Dear colleague,

In the local spin density approximation (LSDA), the correlation energy that it costs to polarize a metal weakly is set by one function of the density, the correlation spin stiffness $\alpha_c$. I derive its high-density limit here and show that the von Barth–Hedin (vBH) interpolation in the spin polarization misses that limit. I then construct the Vosko–Wilk–Nusair (VWN) interpolation, which contains the stiffness by design, and carry the difference through to the quantity you measure, the susceptibility, for a model of a nearly ferromagnetic metal.

## Premises and conventions

I use Hartree atomic units: energies are in hartree, lengths in bohr, and masses in electron masses. The reference system is a uniform gas of nonrelativistic electrons at zero temperature, interacting by the Coulomb force in a rigid neutralizing background. The spins are collinear. Each electron carries a moment $\mu_B$, and the label $\uparrow$ denotes electrons whose moment points along the applied field. The field couples to these moments, and its coupling to the orbital motion is left out.

The density $n$, polarization $\zeta$, density parameter $r_s$ and Fermi wave number $k_F$ are defined by

$$n=n_\uparrow+n_\downarrow,\qquad \zeta=\frac{n_\uparrow-n_\downarrow}{n},\qquad \frac1n=\frac{4\pi}{3}r_s^3,\qquad k_F=(3\pi^2n)^{1/3}=\frac{(9\pi/4)^{1/3}}{r_s}.$$

Each spin species $\sigma$ fills a Fermi sphere of radius $k_\sigma=(6\pi^2n_\sigma)^{1/3}$. Since $n_{\uparrow,\downarrow}=n(1\pm\zeta)/2$,

$$k_\uparrow=xk_F,\quad k_\downarrow=yk_F,\qquad x=(1+\zeta)^{1/3},\quad y=(1-\zeta)^{1/3},\qquad x^3+y^3=2. \tag{1}$$

The energy per electron is $\varepsilon=\varepsilon_t+\varepsilon_x+\varepsilon_c$. Here $\varepsilon_t$ is the kinetic energy of the filled spheres, $\varepsilon_x$ is their exchange energy, and the correlation energy $\varepsilon_c$ is the rest. Reversing all spins leaves the field-free Hamiltonian unchanged, so each term is even in $\zeta$. I take each to be twice differentiable at $\zeta=0$ and define its spin stiffness as the curvature there, at fixed density:

$$\alpha_i(r_s)=\left.\frac{\partial^2\varepsilon_i}{\partial\zeta^2}\right|_{\zeta=0}\quad(i=t,x,c),\qquad \alpha=\alpha_t+\alpha_x+\alpha_c. \tag{2}$$

For the unpolarized and the fully polarized gas I write

$$\varepsilon_c^0=\varepsilon_c(r_s,0),\qquad \varepsilon_c^1=\varepsilon_c(r_s,1),\qquad \Delta=\varepsilon_c^1-\varepsilon_c^0 .$$

Two premises concern correlation at high density. The first is the result of Gell-Mann and Brueckner: as $r_s\to0$ at fixed $\zeta$, the correlation energy differs from the sum of ring diagrams by an amount that stays bounded. The second is that the part of $\varepsilon_c$ that stays bounded in this limit also has a bounded second derivative in $\zeta$ at $\zeta=0$, so that the expansion in $r_s$ may be differentiated term by term.

## What the susceptibility measures

In a field $B$ the energy per electron is, to second order in $\zeta$,

$$\varepsilon(r_s,0)+\tfrac12\alpha\zeta^2-\mu_BB\zeta .$$

For $\alpha>0$ this has its minimum at $\zeta=\mu_BB/\alpha$. The magnetization is $M=n\mu_B\zeta$. The volume susceptibility $\chi=\mu_0M/B$, with $n$ and $\alpha$ converted to SI units, and its enhancement $S$ over the value without interaction are therefore

$$\chi=\frac{\mu_0n\mu_B^2}{\alpha},\qquad S=\frac{\alpha_t}{\alpha}=\frac{1}{1+(\alpha_x+\alpha_c)/\alpha_t}. \tag{3}$$

For $\alpha<0$ an arbitrarily small polarization lowers the energy at zero field, which is the Stoner instability. I call a metal nearly ferromagnetic when $\alpha$ is positive and much smaller than $\alpha_t$.

The LSDA assigns to each volume element of an inhomogeneous system the exchange and correlation energy of the uniform gas with the local $r_s$ and $\zeta$:

$$E_{xc}=\int n(\mathbf r)\,[\varepsilon_x+\varepsilon_c]\big(r_s(\mathbf r),\zeta(\mathbf r)\big)\,d^3r .$$

Expanding the integrand about $\zeta=0$ at fixed $n(\mathbf r)$ gives the second-order change

$$\delta E_{xc}=\frac12\int n(\mathbf r)\,[\alpha_x+\alpha_c]\big(r_s(\mathbf r)\big)\,\zeta(\mathbf r)^2\,d^3r. \tag{4}$$

The energy $\varepsilon_c^1$ of the fully polarized gas does not appear in (4). An interpolation between $\zeta=0$ and $\zeta=1$ thus enters the cost of a weak polarization through its curvature at $\zeta=0$.

## Kinetic energy, exchange and the function f

A Fermi sphere of radius $k_\sigma$ has kinetic energy $k_\sigma^5/(20\pi^2)$ per volume, found by integrating $k^2/2$ over the sphere with the measure $d^3k/(2\pi)^3$. Its exchange energy per volume is Dirac's $-k_\sigma^4/(8\pi^3)$. Exchange acts between equal spins, so the two spheres contribute separately. Adding them, using (1) and dividing by $n=k_F^3/(3\pi^2)$ gives

$$\varepsilon_t=\frac{3k_F^2}{10}\,\frac{x^5+y^5}{2},\qquad \varepsilon_x=-\frac{3k_F}{4\pi}\,\frac{x^4+y^4}{2}. \tag{5}$$

The second derivative of $\tfrac12[(1+\zeta)^\nu+(1-\zeta)^\nu]$ at $\zeta=0$ is $\nu(\nu-1)$. This equals $10/9$ for $\nu=5/3$ and $4/9$ for $\nu=4/3$, so

$$\alpha_t=\frac{k_F^2}{3},\qquad \alpha_x=-\frac{k_F}{3\pi}. \tag{6}$$

The kinetic energy resists polarization, and exchange favors it.

The dependence of exchange on $\zeta$ can be written as an interpolation between its end values:

$$\varepsilon_x(\zeta)=\varepsilon_x(0)+[\varepsilon_x(1)-\varepsilon_x(0)]\,f(\zeta),\qquad f(\zeta)=\frac{(1+\zeta)^{4/3}+(1-\zeta)^{4/3}-2}{2^{4/3}-2}. \tag{7}$$

The function $f$ is even, with $f(0)=f'(0)=0$ and $f(1)=1$. By the binomial series its numerator is $\tfrac49\zeta^2+\tfrac{10}{243}\zeta^4+\dots$, so that

$$f(\zeta)=\frac{f''(0)}{2}\,\zeta^2\left[1+\frac{5}{54}\zeta^2+\dots\right],\qquad f''(0)=\frac{4}{9\,(2^{1/3}-1)}. \tag{8}$$

Numerically, $f''(0)$ = 1.7099.

## The correlation energy at high density

With $v=4\pi/q^2$ the Fourier transform of the Coulomb interaction, the ring sum per electron is

$$\varepsilon_{\rm ring}=\frac1n\int\frac{d^3q}{(2\pi)^3}\int_0^\infty\frac{d\omega}{2\pi}\,\big[\ln(1+v\Pi)-v\Pi\big]. \tag{9}$$

Here $\Pi$ is minus the density response of the noninteracting gas at the imaginary frequency $i\omega$:

$$\Pi(q,\omega)=2\sum_\sigma\int\frac{d^3k}{(2\pi)^3}\,\frac{E}{E^2+\omega^2},\qquad E=\mathbf k\cdot\mathbf q+\frac{q^2}{2}. \tag{10}$$

The integral runs over occupied states, $k<k_\sigma$, that are carried into empty ones, $|\mathbf k+\mathbf q|>k_\sigma$. The excitation energy $E$ is positive in this region, and so is $\Pi$.

**Scaling out the density.** Put $Q=q/k_F$ and $u=\omega/(qk_F)$. Measuring $\mathbf k$ in units of $k_F$ in (10) shows that $\Pi=k_F\,p(Q,u)/(2\pi^2)$, where the function $p$ depends on $\zeta$ but not on the density. Then

$$v\Pi=\frac{\lambda p}{Q^2},\qquad \lambda=\frac{2}{\pi k_F},$$

and $\lambda$ is proportional to $r_s$. The measure in (9), including the factor $1/n$, becomes $(3k_F^2/4\pi)\,Q^3\,dQ\,du$. With $k_F^2=4/(\pi\lambda)^2$,

$$\varepsilon_{\rm ring}=\frac{3}{\pi^3\lambda^2}\int_0^\infty du\int_0^\infty dQ\;Q^3\left[\ln\left(1+\frac{\lambda p}{Q^2}\right)-\frac{\lambda p}{Q^2}\right]. \tag{11}$$

**Large wave numbers.** Split the $Q$ integral at a fixed small value $Q_0$. For $z\ge0$ one has $|\ln(1+z)-z|\le z^2/2$. The part of (11) above $Q_0$ is therefore no larger in magnitude than

$$\frac{3}{2\pi^3}\int_{Q_0}^\infty\frac{dQ}{Q}\int_0^\infty p^2\,du ,$$

which contains no $\lambda$. At large $Q$ every electron can be excited and $E$ approaches $q^2/2$, so (10) gives $p\to\tfrac23/(u^2+Q^2/4)$. The $u$ integral of $p^2$ then falls as $Q^{-3}$, and the bound is finite. Any term that diverges as $r_s\to0$ must come from $Q<Q_0$.

**Small wave numbers.** Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. For small $q$, the states that can be excited form a shell of thickness $q\mu$ on the half of the Fermi surface with $\mu>0$, and their excitation energy is $qk_\sigma\mu$. The measure $d^3k/(2\pi)^3$ becomes $k_\sigma^2\,q\mu\,d\mu/(4\pi^2)$, and (10) turns into

$$\Pi\to\sum_\sigma\frac{k_\sigma^3}{2\pi^2}\int_0^1\frac{\mu^2\,d\mu}{k_\sigma^2\mu^2+k_F^2u^2}.$$

Substituting $s=k_\sigma\mu/k_F$ shows that $p$ tends to

$$P(u)=\int_0^x\frac{s^2\,ds}{s^2+u^2}+\int_0^y\frac{s^2\,ds}{s^2+u^2}. \tag{12}$$

The corrections to the shell thickness and to $E$ are of relative order $Q$. The derivative of $\ln(1+z)-z$ is at most $z$ in magnitude, so these corrections enter (11) with the weight $dQ/Q$ of the bound above. Their extra factor $Q$ makes that integral converge at $Q=0$. Replacing $p$ by $P$ below $Q_0$ thus changes the energy by a bounded amount.

With $A=\lambda P(u)$, the $Q$ integral can now be done by parts:

$$\int_0^{Q_0}Q^3\left[\ln\left(1+\frac{A}{Q^2}\right)-\frac{A}{Q^2}\right]dQ=\frac14\left[Q_0^4\ln\left(1+\frac{A}{Q_0^2}\right)-AQ_0^2-A^2\ln\left(1+\frac{Q_0^2}{A}\right)\right].$$

For small $A$ the first two terms in the bracket cancel to order $A$, and the right side is $\tfrac14A^2\ln A+O(A^2)$. The factor $\lambda^2$ in $A^2$ cancels the one in front of (11). In $\ln A=\ln\lambda+\ln P$, the second term gives a finite $u$ integral, because $P$ is bounded and falls as $u^{-2}$. Finally, $\ln\lambda$ and $\ln r_s$ differ by a constant. By the first premise, the full correlation energy then has the form

$$\varepsilon_c=c(\zeta)\ln r_s+O(1),\qquad c(\zeta)=\frac{3}{4\pi^3}\int_0^\infty P(u)^2\,du. \tag{13}$$

The dividing point $Q_0$ has dropped out of $c(\zeta)$.

**The frequency integral.** The square of (12) is a sum of four double integrals over variables $s$ and $s'$, one for each pair of spins. Partial fractions give

$$\int_0^\infty\frac{s^2s'^2\,du}{(s^2+u^2)(s'^2+u^2)}=\frac\pi2\,\frac{ss'}{s+s'} ,$$

and therefore

$$c(\zeta)=\frac{3}{8\pi^2}\big[g(x,x)+g(y,y)+2g(x,y)\big],\qquad g(a,b)=\int_0^a ds\int_0^b ds'\,\frac{ss'}{s+s'}. \tag{14}$$

The inner integral in $g$ is $sb-s^2\ln(1+b/s)$. Its first term integrates to $a^2b/2$. Integration by parts turns the integral of $s^2\ln(1+b/s)$ into

$$\frac{a^3}{3}\ln\left(1+\frac ba\right)+\frac b3\int_0^a\frac{s^2\,ds}{s+b},$$

where the last integral equals $a^2/2-ab+b^2\ln(1+a/b)$. Collecting the terms,

$$g(a,b)=\frac13\left[ab(a+b)-a^3\ln\left(1+\frac ba\right)-b^3\ln\left(1+\frac ab\right)\right]. \tag{15}$$

For equal arguments, $g(a,a)=\tfrac23(1-\ln2)\,a^3$. Since $x^3+y^3=2$, the two equal-spin terms in (14) add up to a constant, and

$$c(\zeta)=\frac{1-\ln2}{2\pi^2}+\frac{3}{4\pi^2}\,g(x,y). \tag{16}$$

The whole dependence of the logarithmic term on polarization comes from pairs of opposite spin, whereas that of exchange comes from pairs of equal spin.

At $\zeta=0$ the two terms of (16) are equal. At $\zeta=1$ the second vanishes, since $y=0$ leaves no range of integration in $g$. The end values are

$$c(0)=\frac{1-\ln2}{\pi^2},\qquad c(1)=\frac{1-\ln2}{2\pi^2}, \tag{17}$$

or 0.03109 and 0.01555 hartree. It follows that $\Delta=-\dfrac{1-\ln2}{2\pi^2}\ln r_s+O(1)$.

## The spin stiffness at high density

To expand (16) in $\zeta$, separate the logarithms in (15) and use (1):

$$3g(x,y)=xy(x+y)-2\ln(x+y)+\tfrac13\big[(1+\zeta)\ln(1+\zeta)+(1-\zeta)\ln(1-\zeta)\big].$$

The binomial series gives, through fourth order,

$$x+y=2\left(1-\frac{\zeta^2}{9}-\frac{10\,\zeta^4}{243}\right),\qquad xy=(1-\zeta^2)^{1/3}=1-\frac{\zeta^2}{3}-\frac{\zeta^4}{9}.$$

To the same order, the three terms of $3g$ are in turn

$$2-\frac{8\zeta^2}{9}-\frac{56\,\zeta^4}{243},\qquad -2\ln2+\frac{2\zeta^2}{9}+\frac{23\,\zeta^4}{243},\qquad \frac{\zeta^2}{3}+\frac{\zeta^4}{18}.$$

Their sum is $2(1-\ln2)-\tfrac13\zeta^2-\tfrac{13}{162}\zeta^4$. Inserting it in (16),

$$c(\zeta)=c(0)-\frac{\zeta^2}{12\pi^2}\left[1+\frac{13}{54}\zeta^2+\dots\right]. \tag{18}$$

The second premise allows us to differentiate (13) twice, with the result

$$\boxed{\;\alpha_c=-\frac{\ln r_s}{6\pi^2}+O(1)\qquad(r_s\to0).\;} \tag{19}$$

The coefficient of $\ln r_s$ is −0.0169 hartree. Because $\ln r_s\to-\infty$, the stiffness $\alpha_c$ is positive at sufficiently high density. There correlation opposes polarization and, by (3), reduces the enhancement that exchange produces.

## The stiffness implied by the von Barth–Hedin form

The vBH form gives correlation the same dependence on $\zeta$ that exchange has in (7):

$$\varepsilon_c^{\rm vBH}=\varepsilon_c^0+\Delta\,f(\zeta). \tag{20}$$

It reproduces both end values, and these use up its two free functions of $r_s$. Its curvature is then fixed:

$$\alpha_c^{\rm vBH}=f''(0)\,\Delta. \tag{21}$$

With end values that have the limits (17),

$$\alpha_c^{\rm vBH}=-\frac{2\,(1-\ln2)}{9\pi^2\,(2^{1/3}-1)}\,\ln r_s+O(1). \tag{22}$$

The coefficient is −0.0266 hartree, in place of the −0.0169 hartree of (19). The ratio of the two stiffnesses tends to

$$\eta=\lim_{r_s\to0}\frac{\alpha_c^{\rm vBH}}{\alpha_c}=3\,(1-\ln2)\,f''(0), \tag{23}$$

which is 1.574. The vBH form thus overestimates the correlation stiffness by 57 percent in this limit. The difference $\alpha_c^{\rm vBH}-\alpha_c$ grows as $|\ln r_s|$, so no bounded adjustment of $\varepsilon_c^0$ or $\varepsilon_c^1$ can remove it. The two end values and the curvature cannot all be right at high density within the form (20).

## The VWN interpolation

To meet three conditions, replace the constant $\Delta$ in (20) by a smooth even function of $\zeta$:

$$\varepsilon_c=\varepsilon_c^0+f(\zeta)\,W(\zeta).$$

The value at $\zeta=0$ is right for any $W$, because $f(0)=0$. The value at $\zeta=1$ is right if $W(1)=\Delta$, because $f(1)=1$. The second derivative is $f''W+2f'W'+fW''$, and its last two terms vanish at $\zeta=0$. The curvature is therefore right if $W(0)=\alpha_c/f''(0)$.

These conditions fix $W$ at its two ends and leave its course between them open. I join the ends by a single power, with $\ell$ a positive even integer:

$$W(\zeta)=\frac{\alpha_c}{f''(0)}\,(1-\zeta^\ell)+\Delta\,\zeta^\ell .$$

The VWN interpolation is the choice $\ell=4$:

$$\boxed{\;\varepsilon_c^{\rm VWN}=\varepsilon_c^0+\alpha_c\,\frac{f(\zeta)}{f''(0)}\,(1-\zeta^4)+(\varepsilon_c^1-\varepsilon_c^0)\,f(\zeta)\,\zeta^4.\;} \tag{24}$$

Since $f\zeta^4$ begins at sixth order, (8) gives its expansion as

$$\varepsilon_c^{\rm VWN}=\varepsilon_c^0+\frac{\alpha_c}{2}\,\zeta^2\left[1+\frac{5}{54}\zeta^2\right]+O(\zeta^6),$$

which displays the curvature $\alpha_c$. Subtracting (20) from (24),

$$\varepsilon_c^{\rm VWN}-\varepsilon_c^{\rm vBH}=\frac{\alpha_c-\alpha_c^{\rm vBH}}{f''(0)}\,f(\zeta)\,(1-\zeta^4). \tag{25}$$

The two forms agree at $\zeta=0$ and $\zeta=1$, and they agree in between if and only if $\alpha_c$ satisfies (21).

The exponent can be checked against the fourth-order term of (18), where the ratio of the $\zeta^4$ to the $\zeta^2$ coefficient is $13/54$, or 0.241. With $\ell=4$ this ratio is $5/54$, or 0.0926. With $\ell=2$ the function $W$ adds $\Delta f''(0)/\alpha_c-1$ to it, so that at high density it becomes $5/54+\eta-1$, or 0.667. Of these two exponents, 4 comes closer.

For a comparison at larger polarization, normalize the change in the logarithmic coefficient to run from 0 to 1. Equations (16) and (17) give

$$F(\zeta)=\frac{c(\zeta)-c(0)}{c(1)-c(0)}=1-\frac{g(x,y)}{g(1,1)}.$$

The same quantity is $f(\zeta)$ in the vBH form. In the VWN form, supplied with (17) and (19), it is $f(\zeta)\,[(1-\zeta^4)/\eta+\zeta^4]$.

| $\zeta$ | $F$ from (16) | VWN | vBH |
|---|---|---|---|
| 0.25 | 0.0345 | 0.0342 | 0.0538 |
| 0.5 | 0.1451 | 0.1442 | 0.2191 |
| 0.75 | 0.3648 | 0.3846 | 0.5124 |
| 0.9 | 0.6021 | 0.6724 | 0.7689 |

At each listed polarization the VWN value is closer to $F$ than the vBH value, and at the first two it is within one percent of $F$.

The plot below shows the same three functions divided by $\zeta^2$, so that each curve starts at half its curvature at $\zeta=0$ and ends at 1 for the fully polarized gas. The result (16) and the VWN form both start at 0.543, whereas the vBH form starts at 0.855, higher by the factor $\eta$. The VWN curve follows (16) closely up to about $\zeta$ = 0.5 and lies above it at large polarization.

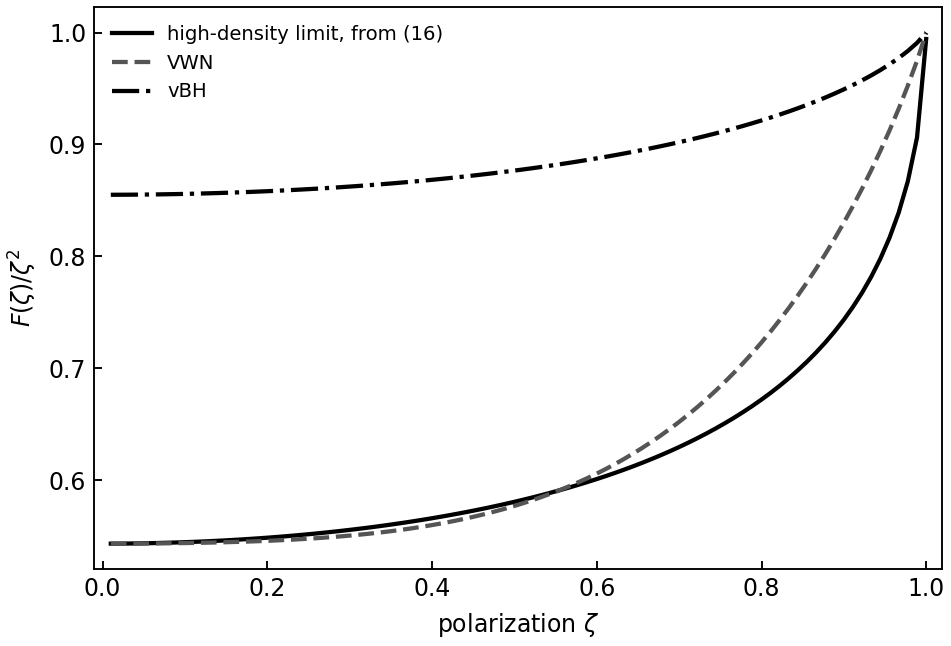

The end values and curvatures of (20) and (24) are algebraic properties of these forms and hold at any density. The coefficients in (17), (19) and (22), the ratio (23) and the table describe the limit $r_s\to0$ of the uniform gas under the two premises on correlation.

## Illustration: a nearly ferromagnetic metal

For your palladium problem I take a model of a nearly ferromagnetic metal. All its parameters are assumed, so the results belong to the model and are not properties of palladium.

The model has a uniform density with an assumed $r_s$ = 2, which gives $k_F$ = 0.9596 per bohr. Its electrons occupy a parabolic band with an assumed mass $m^*$ of 4 electron masses. The band mass divides the kinetic energy in (5), so that $\alpha_t=k_F^2/(3m^*)$. Exchange and correlation are taken in the LSDA, which makes them functions of $r_s$ and $\zeta$ that do not involve $m^*$. Equation (6) then gives $\alpha_t$ = 0.07673 hartree and $\alpha_x$ = -0.10181 hartree. Their sum is negative: without correlation the unpolarized state of the model would be unstable.

Equations (13) and (19) leave the bounded terms open, so at this density I assume the three correlation inputs as well: $\varepsilon_c^0$ = −0.045 hartree, $\varepsilon_c^1$ = −0.024 hartree and $\alpha_c$ = 0.030 hartree. The VWN form uses all three. The vBH form uses the first two and replaces the third by (21), which is larger by 19.7 percent.

The total stiffness follows from (2), and the enhancement and susceptibility follow from (3). Setting $\alpha=0$ gives the band mass at which the unpolarized state loses its stability against small polarizations,

$$m^*_{\rm crit}=\frac{k_F^2}{3\,(-\alpha_x-\alpha_c)},$$

with $\alpha_c$ replaced by $\alpha_c^{\rm vBH}$ for the vBH form.

| Quantity | VWN | vBH |
|---|---|---|
| Correlation stiffness (hartree) | 0.03000 | 0.03591 |
| Total stiffness $\alpha$ (hartree) | 0.00492 | 0.01083 |
| Enhancement $S$ | 15.6 | 7.09 |
| Volume susceptibility $\chi$ (SI) | 0.00102 | 4.61 × 10⁻⁴ |
| Polarization $\zeta$ at 1 T | 4.33 × 10⁻⁴ | 1.96 × 10⁻⁴ |
| Critical band mass $m^*_{\rm crit}$ | 4.27 | 4.66 |

The assumed band mass lies below both critical values, so the unpolarized state is stable against small polarizations in both forms. For a band mass between the two critical values, the VWN form would give a Stoner instability and the vBH form would not.

The ratio of the two susceptibilities is the inverse ratio of the total stiffnesses, which by (3) can be written

$$\frac{\chi^{\rm VWN}}{\chi^{\rm vBH}}=1+S^{\rm VWN}\,\frac{\alpha_c^{\rm vBH}-\alpha_c}{\alpha_t}. \tag{26}$$

An error in the correlation stiffness, measured in units of $\alpha_t$, is thus multiplied by the enhancement itself. In the model that error is 0.0770 and the enhancement is 15.6. The two interpolations, with identical correlation energies at $\zeta=0$ and at $\zeta=1$, give susceptibilities that differ by a factor of 2.20.